# Depletion correction for the residual doping of a thin n-type layer

**Conventions.** The layer fills $0<z<d$, with its free surface at $z=0$ and the substrate interface at $z=d$. The elementary charge is $q>0$, the permittivity of the layer is $\varepsilon$, and primes denote derivatives with respect to $z$. The net donor density $N=N_D-N_A>0$ is uniform and fully ionised, holes are absent, and the layer is in equilibrium. The electrostatic potential $\phi$ is zero where the electron density $n$ equals $N$. The boundaries lie at $\phi(0)=-V_s$ and $\phi(d)=-V_b$, with $V_s>0$ and $V_b>0$. In a layer with a neutral strip, these are the potential drops from that strip to the boundaries.

In the *depletion approximation*, $n=0$ in the strips next to the two boundaries and $n=N$ in the neutral strip between them. A layer *appears insulating* when its sheet electron density is zero in this approximation.

## Problem 1. One depleted strip

A strip of width $w$ at the surface is depleted, and the layer beyond it is neutral. Find $w$ and the number of electrons per area missing from the strip.

**Solution.** The charge density in the strip is $+qN$, so Poisson's equation reads

$$\phi''=-\frac{qN}{\varepsilon},\qquad 0<z<w .$$

The neutral region has $\phi=0$ and no field. With no sheet charge at $z=w$, both $\phi$ and $\phi'$ are continuous there and vanish. Two integrations give

$$\phi(z)=-\frac{qN}{2\varepsilon}(w-z)^2 .$$

The condition $\phi(0)=-V_s$ fixes the width:

$$w_s=\sqrt{\frac{2\varepsilon V_s}{qN}} .$$

Each unit of area lacks

$$N w_s=\sqrt{\frac{2\varepsilon N V_s}{q}}$$

electrons. The width falls as $N^{-1/2}$, while the number of missing electrons rises as $N^{1/2}$.

## Problem 2. Sheet density with two depleted strips

Both boundaries deplete the layer. Find the sheet density $n_s=\int_0^d n\,dz$, and show which density a Hall measurement yields when its reading is divided by $d$.

**Solution.** Problem 1 applies at the interface with $z$ replaced by $d-z$ and $V_s$ by $V_b$, so $w_b=\sqrt{2\varepsilon V_b/(qN)}$. If $w_s+w_b<d$, a neutral strip of width $d-w_s-w_b$ remains. Its electrons give

$$\boxed{\,n_s=N(d-w_s-w_b)=Nd-\sqrt{\frac{2\varepsilon N}{q}}\left(\sqrt{V_s}+\sqrt{V_b}\right)\,}$$

If $w_s+w_b\ge d$, no neutral strip is left and $n_s=0$. Problem 4 justifies this second case.

For the Hall measurement, take a low magnetic field $B$, a Hall factor of one, a uniform mobility $\mu$ and a substrate that does not conduct. The sheet conductivities are

$$\sigma_{xx}=q\int n\mu\,dz=q\mu n_s,\qquad |\sigma_{xy}|=qB\int n\mu^2\,dz=q\mu^2Bn_s .$$

The magnitude of the sheet Hall coefficient is therefore

$$\frac{|\sigma_{xy}|}{B\sigma_{xx}^2}=\frac{1}{qn_s}.$$

The reading is $n_s$, and division by the full thickness gives the apparent doping

$$N_{\rm app}=\frac{n_s}{d}=N\left(1-\frac{w_s+w_b}{d}\right)<N .$$

## Problem 3. The potential drop on the layer side of the interface

The substrate has permittivity $\varepsilon_t$ and contains deep acceptors. Next to the layer they trap electrons and form a strip of uniform charge density $-qN_t$ and width $w_t$. Beyond this strip the substrate is neutral. The interface carries no sheet charge or dipole. The total electrostatic drop from the neutral layer to the neutral substrate is $V_t$. Find $V_b$.

**Solution.** The field vanishes in both neutral regions, so by Gauss's law the two charged strips cancel:

$$Nw_b=N_tw_t .$$

The solution of Problem 1 gives the drop in each strip:

$$V_b=\frac{qNw_b^2}{2\varepsilon},\qquad V_t-V_b=\frac{qN_tw_t^2}{2\varepsilon_t}.$$

Inserting $w_t=Nw_b/N_t$ in the second drop and dividing by the first gives

$$\frac{V_t-V_b}{V_b}=\frac{\varepsilon N}{\varepsilon_tN_t},
\qquad\text{so}\qquad
V_b=\frac{V_t}{1+\varepsilon N/(\varepsilon_tN_t)} .$$

The sheet-density formula needs this $V_b$, not the total $V_t$. The two coincide in the limit $\varepsilon_tN_t\gg\varepsilon N$. A conduction-band offset shifts the band edge at the interface but leaves $\phi$ continuous, so it enters through the value of $V_t$.

## Problem 4. The fully depleted layer

Hold the boundary potentials at $-V_s$ and $-V_b$. Show that a layer with $d<w_s+w_b$ has $\phi<0$ throughout. Then bound its sheet density when the electrons obey Boltzmann statistics, $n=Ne^{\phi/V_T}$ with $V_T=k_BT/q$.

**Solution.** Write $K=qN/(2\varepsilon)$, so that $w_s^2=V_s/K$ and $w_b^2=V_b/K$. Without electrons, $\phi''=-2K$ holds in the whole layer, and

$$\phi(z)=\phi_m-K(z-z_m)^2 .$$

The boundary values give

$$z_m=\frac d2+\frac{V_s-V_b}{2Kd},\qquad \phi_m=-V_s+Kz_m^2 .$$

*Maximum inside the layer.* For $0\le z_m\le d$, the two boundary conditions solved for the distances from the maximum give

$$d=z_m+(d-z_m)=\sqrt{\frac{V_s+\phi_m}{K}}+\sqrt{\frac{V_b+\phi_m}{K}} .$$

The right side increases with $\phi_m$ and equals $w_s+w_b$ at $\phi_m=0$. Hence $d<w_s+w_b$ means $\phi_m<0$.

*Maximum outside the layer.* The highest potential in the layer then lies at a boundary and equals $-\min(V_s,V_b)<0$. In this case $|V_s-V_b|>Kd^2$, so $d^2<|w_s^2-w_b^2|<(w_s+w_b)^2$, which agrees with the condition on $d$.

*Electrons.* Let $\phi_B$ be the potential with Boltzmann electrons included and the same boundary values. Then

$$\phi_B''=-2K\left(1-e^{\phi_B/V_T}\right)\ge-2K=\phi'' .$$

The difference $\phi_B-\phi$ is convex and vanishes at both ends, so $\phi_B\le\phi$ in the layer. When the maximum lies inside the layer, it follows that

$$n_s\le Nd\,e^{\phi_m/V_T}.$$

With $\phi_m<0$ the sheet density is suppressed exponentially in $|\phi_m|/V_T$. The depletion approximation replaces it by zero.

## Problem 5. The thermal edge of the depleted strips

Keep Boltzmann electrons and fixed boundary potentials, for any thickness $d$. Show that the depletion value of Problem 2 underestimates $n_s$, and find a better lower bound for $d\ge w_s+w_b$.

**Solution.** Poisson's equation is

$$\phi''=-\frac{qN}{\varepsilon}\left(1-e^{\phi/V_T}\right).$$

A positive maximum inside the layer would require $\phi''\le0$, but the equation gives $\phi''>0$ for $\phi>0$. Hence $\phi\le0$ everywhere, and $\phi''\le0$. Multiplication by $2\phi'$ and integration give

$$\phi'^2+\frac{2qN}{\varepsilon}\,g(\phi)=\text{const},\qquad g(\phi)=\phi-V_Te^{\phi/V_T},$$

where $g$ increases for $\phi<0$. The number of missing electrons per area is

$$D=\int_0^d(N-n)\,dz=\frac{\varepsilon}{q}\left[\phi'(0)-\phi'(d)\right].$$

*Maximum inside the layer.* Let the maximum be $\phi_m\le0$. At the surface,

$$\phi'(0)^2=\frac{2qN}{\varepsilon}\left[g(\phi_m)-g(-V_s)\right]\le\frac{2qN}{\varepsilon}\left[g(0)-g(-V_s)\right].$$

The last bracket is the reduced potential

$$\tilde V_s=V_s-V_T\left(1-e^{-V_s/V_T}\right).$$

The interface gives the same bound with $V_b$ in place of $V_s$, and together

$$D\le\sqrt{\frac{2\varepsilon N}{q}}\left(\sqrt{\tilde V_s}+\sqrt{\tilde V_b}\right).$$

*No maximum inside.* Let $\phi$ rise throughout, with slopes $a=\phi'(0)\ge b=\phi'(d)\ge0$. Then $a-b\le\sqrt{a^2-b^2}$, and the first integral bounds $D$ by the surface term alone. For a falling potential the interface term alone suffices. The bound on $D$ holds in every case.

Consequently

$$n_s\ge Nd-\sqrt{\frac{2\varepsilon N}{q}}\left(\sqrt{\tilde V_s}+\sqrt{\tilde V_b}\right).$$

Since $\tilde V<V$ at each boundary, this bound lies above the depletion value when $d\ge w_s+w_b$. For a thinner layer the depletion value is zero, and $n_s>0$ because $n=Ne^{\phi/V_T}>0$. At $d=w_s+w_b$ the bound is positive, so the zero of the depletion formula marks a threshold of that approximation and not a vanishing electron density.

## Problem 6. From the reading back to the doping

The sheet density $n_s>0$ is known. Find $N$ (a) from one layer with known $V_s$ and $V_b$, and (b) from two layers of different thickness with equal $N$, $V_s$ and $V_b$. Use the depletion approximation.

**Solution.** (a) With $b=\sqrt{2\varepsilon/q}\,(\sqrt{V_s}+\sqrt{V_b})$, the boxed formula is a quadratic equation for $\sqrt N$:

$$d\,(\sqrt N)^2-b\sqrt N-n_s=0 .$$

The product of its roots is $-n_s/d<0$, so one root is positive. Define the threshold density

$$N_c=\frac{b^2}{d^2}=\frac{2\varepsilon}{qd^2}\left(\sqrt{V_s}+\sqrt{V_b}\right)^2 .$$

Squaring the positive root gives

$$N=\frac{N_c}{4}\left(1+\sqrt{1+\frac{4n_s}{N_cd}}\right)^2 .$$

As $n_s\to0$ this tends to $N_c$. A layer that appears insulating therefore shows $N\le N_c$, not $N=0$.

(b) The widths $w_s$ and $w_b$ do not depend on $d$. If both layers keep a neutral strip, subtraction removes them:

$$N=\frac{n_s(d_2)-n_s(d_1)}{d_2-d_1}.$$

This result needs neither the permittivity nor the boundary potentials.

## Problem 7. An InGaAs layer on Fe-doped InP

An InGaAs layer of thickness 500 nm has $N=$ 10¹⁶ cm$^{-3}$ and lies on Fe-doped InP at 300 K. The model assumes a relative permittivity of 13.9 for the layer, a surface drop $V_s=$ 0.2 V, a total interface drop $V_t=$ 0.3 V, and a density $N_t=$ 5 × 10¹⁶ cm$^{-3}$ of electron-trapping Fe acceptors. The substrate takes the compiled static dielectric constant of InP, 12.34 (300 K, Rakita 2019). Find the sheet density, the apparent doping and the thickness below which the layer appears insulating.

**Solution.** Problem 3 gives the layer's share of the interface drop, $V_b=$ 0.245 V. The widths are

- surface strip: $w_s=$ 175 nm;
- interface strip in the layer: $w_b=$ 194 nm;
- charged strip in the substrate: $w_t=$ 38.8 nm.

The threshold thickness is $w_s+w_b=$ 369 nm. The layer is thicker than this and keeps a neutral strip of 131 nm. The sheet density is

$n_s=$ 1.31 × 10¹¹ cm$^{-2}$,

compared with $Nd=$ 5.00 × 10¹¹ cm$^{-2}$ without depletion. The apparent doping is $n_s/d=$ 2.62 × 10¹⁵ cm$^{-3}$, which is 26.2 % of $N$.

The same model gives, for thicker layers with the same doping and boundary potentials:

| $d$ (nm) | $n_s$ (cm$^{-2}$) | $n_s/d$ (cm$^{-3}$) | $n_s/(Nd)$ (%) |
|---|---|---|---|
| 500 | 1.31 × 10¹¹ | 2.62 × 10¹⁵ | 26.2 |
| 1000 | 6.31 × 10¹¹ | 6.31 × 10¹⁵ | 63.1 |
| 2000 | 1.63 × 10¹² | 8.15 × 10¹⁵ | 81.5 |

*Sensitivity.* Since $w_s\propto\sqrt{V_s}$, differentiation of $n_s=N(d-w_s-w_b)$ at fixed $N$ and $V_b$ gives

$$\frac{d\ln n_s}{d\ln V_s}=-\frac{w_s}{2(d-w_s-w_b)} .$$

Here the magnitude of this ratio is 0.67. A small relative error in the assumed surface drop passes to $n_s$ with this factor and the opposite sign.

*Thermal edge.* With $V_s$ and $V_b$ held, Problem 5 gives $n_s\ge$ 1.53 × 10¹¹ cm$^{-2}$ for Boltzmann electrons. The depletion value lies below this bound.

*A thinner layer.* At $d=$ 250 nm, with the same $N$ and boundary potentials, the layer lies below the threshold. Problem 4 gives $\phi_m=$ −0.119 V and $n_s\le$ 2.46 × 10⁹ cm$^{-2}$, which is 0.98 % of $Nd$. In the depletion approximation this layer appears insulating, although its net donor density is unchanged.

## Problem 8. Reading a second growth run

A second run gives the same thickness, and a Hall reading of $n_s=$ 2 × 10¹¹ cm$^{-2}$. Its $N$ is unknown. Keep $V_s$, $V_t$, $N_t$ and the permittivities of Problem 7. Find $N$, and find the doping below which a layer of this thickness appears insulating.

**Solution.** The interface share $V_b$ now depends on the unknown $N$ through Problem 3. Dividing the boxed formula by $\sqrt N$ gives

$$d\sqrt N-\sqrt{\frac{2\varepsilon}{q}}\left(\sqrt{V_s}+\sqrt{\frac{V_t}{1+\varepsilon N/(\varepsilon_tN_t)}}\right)-\frac{n_s}{\sqrt N}=0 .$$

The left side increases with $N$, because $V_b$ and $n_s/\sqrt N$ both fall. It runs from $-\infty$ to $+\infty$, so there is one positive root. Numerical solution gives

$N=$ 1.20 × 10¹⁶ cm$^{-3}$.

Division of the reading by the thickness gives $n_s/d=$ 4.00 × 10¹⁵ cm$^{-3}$. The depletion correction multiplies this apparent doping by 3.00.

For the threshold, set $n_s=0$ in the same equation. Its left side still increases with $N$, from a negative value to $+\infty$, and its root is

$N_c=$ 5.70 × 10¹⁵ cm$^{-3}$.

For $N<N_c$ the left side is negative, which means $w_s+w_b>d$. A layer of 500 nm in this model then appears insulating, and a zero reading places the residual net doping at or below $N_c$.

Which net donor density $N$ lies behind a given apparent doping $n_s/d$? The plot shows $n_s/d$ against $N$ in the depletion approximation, with $d=$ 500 nm, $V_s=$ 0.2 V, $V_t=$ 0.3 V, $N_t=$ 5 × 10¹⁶ cm$^{-3}$ and the permittivities of Problem 7 held fixed, together with the line $n_s/d=N$ for a layer without depletion. The apparent doping is zero up to $N_c$, then rises but stays below that line, and it reaches the reading of the second run at $N=$ 1.20 × 10¹⁶ cm$^{-3}$.

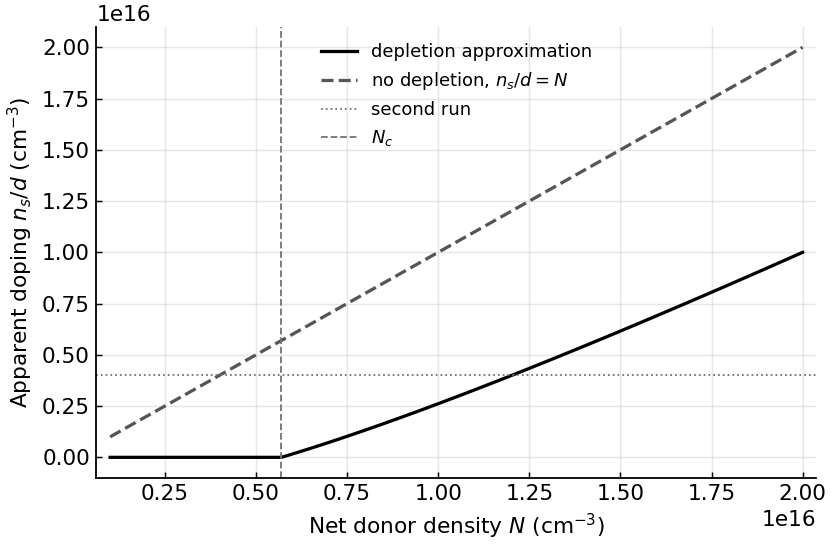

